# Strain relief around a milled through-hole

Milling a round hole through a stressed film lets the surrounding material move. The change in radial strain near the hole depends on both in-plane principal stresses, so strain readings taken in different directions can be turned into those stresses. This page derives the relation and evaluates it for a freestanding aluminium film.

## Premises and conventions

- Tension and extension are positive. The film lies in the $xy$ plane, with principal stresses $s_1$ along $x$ and $s_2$ along $y$, both uniform before milling.
- The hole has radius $a$ and its centre is the origin. Polar coordinates are $r\ge a$ and $\theta$, with $\theta$ measured from the $s_1$ axis. We write
$$q=\frac{a}{r},\qquad P=s_1+s_2,\qquad D=s_1-s_2 .$$
- The film is in plane stress: stresses and strains are averages over the thickness, and the averaged stress components with an out-of-plane index are zero.
- The response is linear elastic with small strains, and isotropic in the plane, with Young's modulus $E>0$ and Poisson ratio $\nu$, where $-1<\nu<1$.
- Milling leaves the hole edge free of traction and introduces no stress or plastic flow of its own.
- The film is treated as unbounded. The changes in stress fall off at least as $r^{-2}$ and the displacements caused by milling at least as $r^{-1}$.

The symbol $\Delta$ means "after milling minus before milling". Any stress-free strain built in during deposition is the same before and after, so it cancels. The changes therefore obey Hooke's law:

$$\Delta\varepsilon_{rr}=\frac{\Delta\sigma_{rr}-\nu\,\Delta\sigma_{\theta\theta}}{E},\qquad
\Delta\varepsilon_{\theta\theta}=\frac{\Delta\sigma_{\theta\theta}-\nu\,\Delta\sigma_{rr}}{E},\qquad
\Delta\varepsilon_{r\theta}=\frac{1+\nu}{E}\,\Delta\sigma_{r\theta}.$$

## Step 1: what the hole edge requires

Rotating the initial stress into polar components gives

$$\sigma^0_{rr}=\tfrac12(P+D\cos2\theta),\qquad
\sigma^0_{\theta\theta}=\tfrac12(P-D\cos2\theta),\qquad
\sigma^0_{r\theta}=-\tfrac12D\sin2\theta .$$

After milling, the total $\sigma_{rr}$ and $\sigma_{r\theta}$ vanish at $r=a$. The changes must cancel the initial tractions there:

$$\Delta\sigma_{rr}(a)=-\tfrac12(P+D\cos2\theta),\qquad
\Delta\sigma_{r\theta}(a)=\tfrac12D\sin2\theta .$$

The problem is now one for the changes alone: these edge values, equilibrium, and decay far away.

## Step 2: a stress field in equilibrium

Stresses derived from an Airy function $\phi$ by

$$\Delta\sigma_{rr}=\frac1r\frac{\partial\phi}{\partial r}+\frac1{r^2}\frac{\partial^2\phi}{\partial\theta^2},\qquad
\Delta\sigma_{\theta\theta}=\frac{\partial^2\phi}{\partial r^2},\qquad
\Delta\sigma_{r\theta}=-\frac{\partial}{\partial r}\left(\frac1r\frac{\partial\phi}{\partial\theta}\right)$$

satisfy in-plane equilibrium identically. The edge values contain a constant part and parts in $2\theta$, which suggests the trial function

$$\phi=A\ln r+\left(B+\frac{C}{r^2}\right)\cos2\theta .$$

Here $\ln r$ stands for the logarithm of $r$ divided by any fixed length, since a constant in $\phi$ produces no stress. Differentiation gives

$$\Delta\sigma_{rr}=\frac{A}{r^2}-\left(\frac{4B}{r^2}+\frac{6C}{r^4}\right)\cos2\theta,$$

$$\Delta\sigma_{\theta\theta}=-\frac{A}{r^2}+\frac{6C}{r^4}\cos2\theta,\qquad
\Delta\sigma_{r\theta}=-\left(\frac{2B}{r^2}+\frac{6C}{r^4}\right)\sin2\theta .$$

All terms decay as required. Whether the strains fit together into a displacement field is checked in Step 5.

## Step 3: the three constants

The part of the edge condition that does not depend on $\theta$ gives $A=-Pa^2/2$. The $\cos2\theta$ and $\sin2\theta$ parts give

$$-\frac{4B}{a^2}-\frac{6C}{a^4}=-\frac D2,\qquad
-\frac{2B}{a^2}-\frac{6C}{a^4}=\frac D2 .$$

Subtracting the second equation from the first leaves $-2B/a^2=-D$, so $B=Da^2/2$. The second equation then gives $C=-Da^4/4$. The stress changes are

$$\Delta\sigma_{rr}=-\frac P2q^2+D\left(\frac32q^4-2q^2\right)\cos2\theta,$$

$$\Delta\sigma_{\theta\theta}=\frac P2q^2-\frac32Dq^4\cos2\theta,\qquad
\Delta\sigma_{r\theta}=D\left(\frac32q^4-q^2\right)\sin2\theta .$$

## Step 4: from stress to radial strain

Insert the first two changes into Hooke's law and collect terms:

$$E\,\Delta\varepsilon_{rr}=-\frac{1+\nu}{2}Pq^2+D\cos2\theta\left[\frac{3(1+\nu)}2q^4-2q^2\right].$$

Taking out the factor $-(1+\nu)/2$ gives the result:

$$\boxed{\Delta\varepsilon_{rr}=-\frac{1+\nu}{2E}\left\{(s_1+s_2)q^2+(s_1-s_2)\cos2\theta\left[\frac{4q^2}{1+\nu}-3q^4\right]\right\}}$$

The term in $4q^2$ has no factor $1+\nu$ after multiplying out. It comes from $\Delta\sigma_{rr}$ alone, because the hoop stress change has no $q^2\cos2\theta$ term for $\nu$ to act on.

## Step 5: the strains belong to a real displacement

A region with a hole needs a displacement that returns to its starting value after one turn around the hole. Integrating $\Delta\varepsilon_{rr}=\partial u_r/\partial r$ from far away gives

$$u_r=\frac{1+\nu}{2E}\left\{\frac{Pa^2}{r}+D\cos2\theta\left[\frac{4a^2}{(1+\nu)r}-\frac{a^4}{r^3}\right]\right\}.$$

The hoop relation $\Delta\varepsilon_{\theta\theta}=(u_r+\partial u_\theta/\partial\theta)/r$ then gives, without added rigid rotation,

$$u_\theta=-\frac{1+\nu}{2E}D\sin2\theta\left[\frac{2(1-\nu)a^2}{(1+\nu)r}+\frac{a^4}{r^3}\right].$$

The remaining relation is the shear strain. Substitution gives

$$\frac12\left(\frac1r\frac{\partial u_r}{\partial\theta}+\frac{\partial u_\theta}{\partial r}-\frac{u_\theta}{r}\right)
=\frac{1+\nu}{E}D\left(\frac32q^4-q^2\right)\sin2\theta
=\Delta\varepsilon_{r\theta}.$$

All three strains follow from one displacement field, which is periodic in $\theta$ and decays as $1/r$.

The solution is also unique. The difference between two solutions has no traction at the hole edge. On a distant circle its work is bounded by a constant times $r\cdot r^{-2}\cdot r^{-1}$, which tends to zero. Its elastic energy is therefore zero, and since that energy is positive for any nonzero strain, the two solutions have the same strains.

## Step 6: reading the stresses back

Let $\varepsilon_\parallel$ be the relieved radial strain at $\theta=0$ and $\varepsilon_\perp$ that at $\theta=\pi/2$, both at the same $r$. There $\cos2\theta$ equals $1$ and $-1$. Adding and subtracting the two readings gives

$$s_1+s_2=-\frac{E(\varepsilon_\parallel+\varepsilon_\perp)}{(1+\nu)q^2},\qquad
s_1-s_2=-\frac{E(\varepsilon_\parallel-\varepsilon_\perp)}{(1+\nu)\left[\dfrac{4q^2}{1+\nu}-3q^4\right]} .$$

The second formula needs a nonzero bracket. The bracket vanishes at

$$r_*=a\sqrt{\frac{3(1+\nu)}4},$$

which lies in the film outside the hole edge when $\nu>1/3$. At that radius the radial strain carries no information on $s_1-s_2$.

## Step 7: elastic constants of a (111) aluminium film

Aluminium is cubic, so in-plane isotropy has to be justified. Take the film to be a single crystal with a (111) plane parallel to its faces. In the cube axes, with no sum over repeated indices, Hooke's law reads

$$\varepsilon_{ij}=S_{12}\,\delta_{ij}\,\mathrm{tr}\,\sigma+\frac{S_{44}}2\sigma_{ij}+S_0\,\delta_{ij}\sigma_{ii},\qquad
S_0=S_{11}-S_{12}-\frac{S_{44}}2 ,$$

with the compliances

$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{44}=\frac1{C_{44}} .$$

The first two terms are isotropic. The third depends on the cube axes through their projections $\mathbf p^k$ onto the film plane. These three vectors have squared length $2/3$ and are separated by angles of $2\pi/3$. For such a set, with Greek indices for in-plane components,

$$\sum_{k=1}^3p^k_\alpha p^k_\beta p^k_\gamma p^k_\delta
=\frac16\left(\delta_{\alpha\beta}\delta_{\gamma\delta}+\delta_{\alpha\gamma}\delta_{\beta\delta}+\delta_{\alpha\delta}\delta_{\beta\gamma}\right).$$

To see this, contract the left side four times with an in-plane unit vector. The result is $(2/3)^2$ times a sum of three fourth powers of cosines. The parts of that sum in twice and four times the angle cancel, which leaves $(4/9)(9/8)=1/2$ in every direction. The right side also gives $1/2$, and a fully symmetric tensor is fixed by these values.

The in-plane law is therefore isotropic:

$$\varepsilon_{\alpha\beta}=\left(S_{12}+\frac{S_0}6\right)\delta_{\alpha\beta}\,\sigma_{\gamma\gamma}+\left(\frac{S_{44}}2+\frac{S_0}3\right)\sigma_{\alpha\beta},$$

where $\sigma_{\gamma\gamma}$ is the sum of the two in-plane normal stresses. Comparison with the plane-stress law gives

$$\frac1E=\frac{S_{11}+S_{12}}2+\frac{S_{44}}4,\qquad
\nu=-E\left(S_{12}+\frac{S_0}6\right).$$

## Numerical illustration

Give the model film the compiled room-temperature constants of bulk Al listed by D. N. Blaschke: $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. Step 7 then yields $E$ = 72.0 GPa and $\nu$ = 0.365.

The film is stretched with $s_1$ = 60 MPa and $s_2$ = 30 MPa. A hole of radius 2 µm is milled, and the radial strain change is evaluated at $r$ = 4 µm, so $q=1/2$. The boxed formula gives:

| Direction $\theta$ | Relieved radial strain (ppm) |
|---|---|
| $0$, along $s_1$ | −368 |
| $\pi/4$ | −213 |
| $\pi/2$, along $s_2$ | −58.3 |

All three changes are contractions, with the largest along the axis of the larger tension. Putting the first and last rows into Step 6 returns the two starting stresses. The blind radius of this film is $r_*$ = 2.024 µm, just outside the hole edge and inside the chosen reading radius.

The curves for the three directions cross at $r_*$ and separate farther out, where the contraction fades fastest along $s_2$ and slowest along $s_1$. They show the relieved radial strain against $r$ for the same film, with $s_1$ = 60 MPa, $s_2$ = 30 MPa and $a$ = 2 µm held fixed.

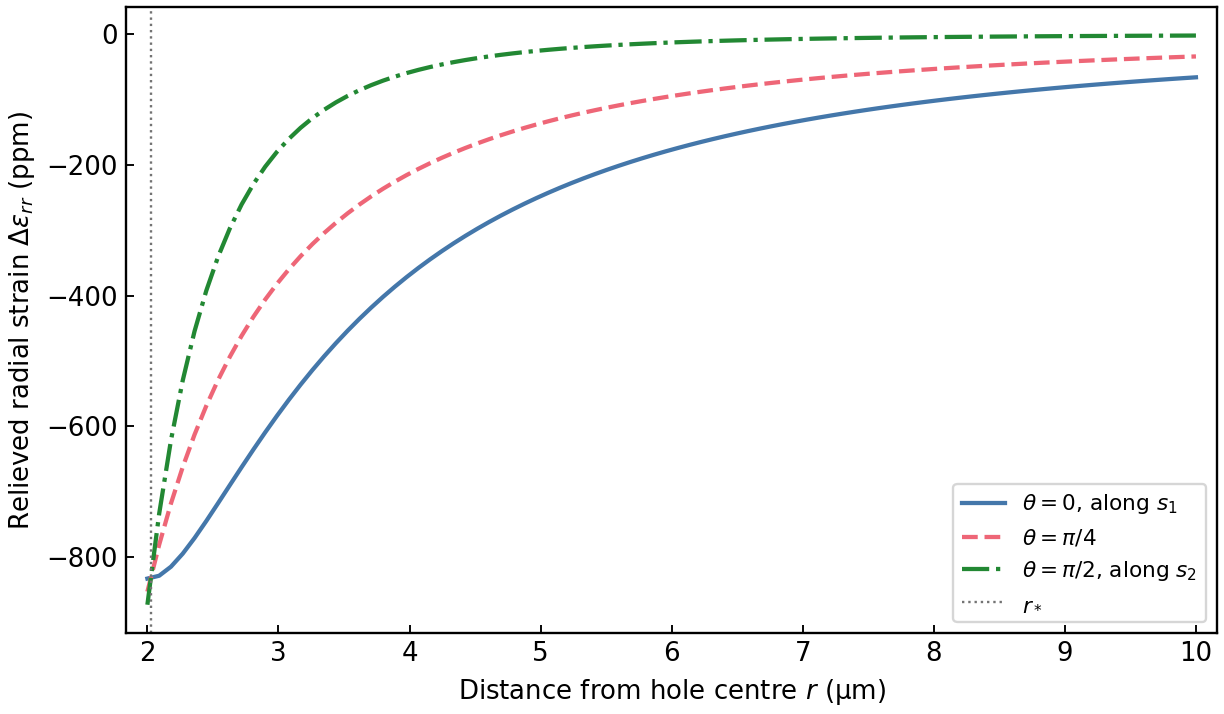

The elastic premise also sets a demand on the film. Adding $\sigma^0_{\theta\theta}$ and $\Delta\sigma_{\theta\theta}$ at $r=a$ gives an edge hoop stress of $P-2D\cos2\theta$. Its maximum, at $\theta=\pi/2$, is $3s_1-s_2$ = 150 MPa, which the film must carry without yielding for these strains to apply.